\section*{Diffusion ceiling on uniform electroless cobalt seed growth}

\subsection*{Statement}
A blind cylindrical via of diameter $d$ and depth $L$ holds stagnant solution. Cobalt reaches wall and floor by steady diffusion with constant coefficient $D$; its concentration $C$ is uniform over each cross-section and equals $C_0$ at the mouth. The film is thin enough to leave $d$ and $L$ unchanged, and $W$ is its volume per mole of deposited cobalt. Uniform growth on wall and floor then has speed
\begin{equation}
v\le v_{\rm c}=\frac{WDC_0}{G},\qquad G=\frac{2L^2}{d}+L .
\label{ceiling}
\end{equation}
At fixed $L/d$, $W$, $D$ and $C_0$, $v_{\rm c}\propto 1/d$.

Suppose further that growth runs at a bath-set speed where $C\ge C_{\rm m}$ and more slowly where $C<C_{\rm m}$, with the same $C_{\rm m}\ge0$ in all runs. For $C_0\ge C_{\rm m}$ the largest uniform speed is
\begin{equation}
v_{\max}=s\,(C_0-C_{\rm m}),\qquad s=\frac{WD}{G}.
\label{line}
\end{equation}

\subsection*{Problem}
Infer $D$ and $C_{\rm m}$, with standard uncertainties, from these largest uniform speeds, made for the exercise and rounded to three decimals.

\begin{center}
\begin{tabular}{lcccc}
$C_i$ (mol/m$^3$) & 20 & 40 & 60 & 80\\
$v_i$ (nm/s) & 0.058 & 0.130 & 0.205 & 0.285
\end{tabular}
\end{center}

Here $d=2$ $\mu$m with standard uncertainty $u_d=0.1$ $\mu$m, and $L=30$ $\mu$m. The speeds have independent errors of standard deviation $\sigma=0.003$ nm/s, rounding included. The model film has an assumed $W=7$ cm$^3$/mol. Errors in $L$, $W$ and $C_i$ are set to zero.

\subsection*{Proof of the ceiling}
Let $z$ be the distance from the mouth. The flow through the section at $z$ feeds all surface below it:
\begin{equation}
-\frac{\pi d^2}{4}D\frac{dC}{dz}=\frac{v}{W}\left[\pi d(L-z)+\frac{\pi d^2}{4}\right].
\end{equation}
Division by $\pi d^2D/4$ and integration from $0$ to $L$ give
\begin{equation}
C_0-C(L)=\frac{v}{WD}\int_0^L\left[1+\frac{4(L-z)}{d}\right]dz=\frac{vG}{WD}.
\end{equation}
Since $C(L)\ge0$, (\ref{ceiling}) follows. With $L=ad$, $G=d(2a^2+a)$, which proves the scaling. As $C$ is lowest at the floor, growth is uniform if and only if $C(L)\ge C_{\rm m}$; equality gives (\ref{line}).

\subsection*{Inference}
With means $\bar C,\bar v$ over the four runs and $S=\sum_i(C_i-\bar C)^2$, least squares for the line (\ref{line}) gives
\begin{equation}
s=\frac{\sum_i(C_i-\bar C)v_i}{S},\qquad C_{\rm m}=\bar C-\frac{\bar v}{s},\qquad D=\frac{sG}{W}.
\end{equation}
Hence $D=502$ $\mu$m$^2$/s and $C_{\rm m}=5.2$ mol/m$^3$. Each residual is smaller in magnitude than $\sigma$.

The plot below shows the given speeds, the fitted line (\ref{line}) and the ceiling (\ref{ceiling}) with the inferred $D$, all at $d=2$ $\mu$m, $L=30$ $\mu$m and $W=7$ cm$^3$/mol. The two lines are parallel, with the fitted one lower by $sC_{\rm m}=0.019$ nm/s. It reaches zero speed at $C_0=C_{\rm m}$; its continuation to the left of this point only shows the intercept and has no physical meaning.

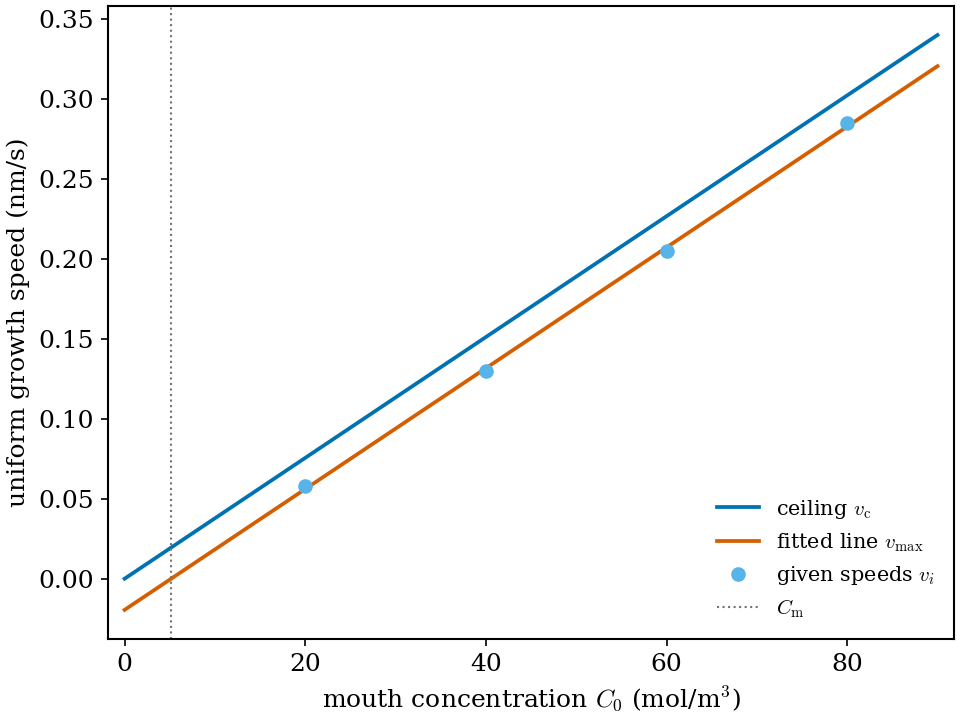

\subsection*{Errors}
The slope has variance $\sigma^2/S$. Its covariance with $\bar v$ is proportional to $\sum_i(C_i-\bar C)=0$. To first order,
\begin{equation}
\delta C_{\rm m}=-\frac{\delta\bar v}{s}+\frac{\bar v\,\delta s}{s^2},\qquad
\frac{\delta D}{D}=\frac{\delta s}{s}-\frac{2L}{2L+d}\frac{\delta d}{d}.
\end{equation}
With the error in $d$ independent of those in $v_i$,
\begin{equation}
u_{C_{\rm m}}=\frac{\sigma}{s}\sqrt{\frac14+\frac{\bar v^2}{s^2S}},\qquad
\frac{u_D}{D}=\sqrt{\frac{\sigma^2}{s^2S}+\left(\frac{2L}{2L+d}\frac{u_d}{d}\right)^2}.
\end{equation}
The results are
\begin{equation}
D=(502\pm 26)\ \mu{\rm m}^2/{\rm s},\qquad
C_{\rm m}=(5.2\pm 0.9)\ {\rm mol/m}^3 .
\end{equation}
The diameter contributes more to $u_D$ than the speeds do. It does not enter $C_{\rm m}$, nor the inferred ceiling $v_{\rm c}=sC_0$, whose standard uncertainty at given $C_0$ is $C_0\sigma/\sqrt S$. At $C_0=80$ mol/m$^3$ this gives $v_{\rm c}=(0.302\pm 0.005)$ nm/s.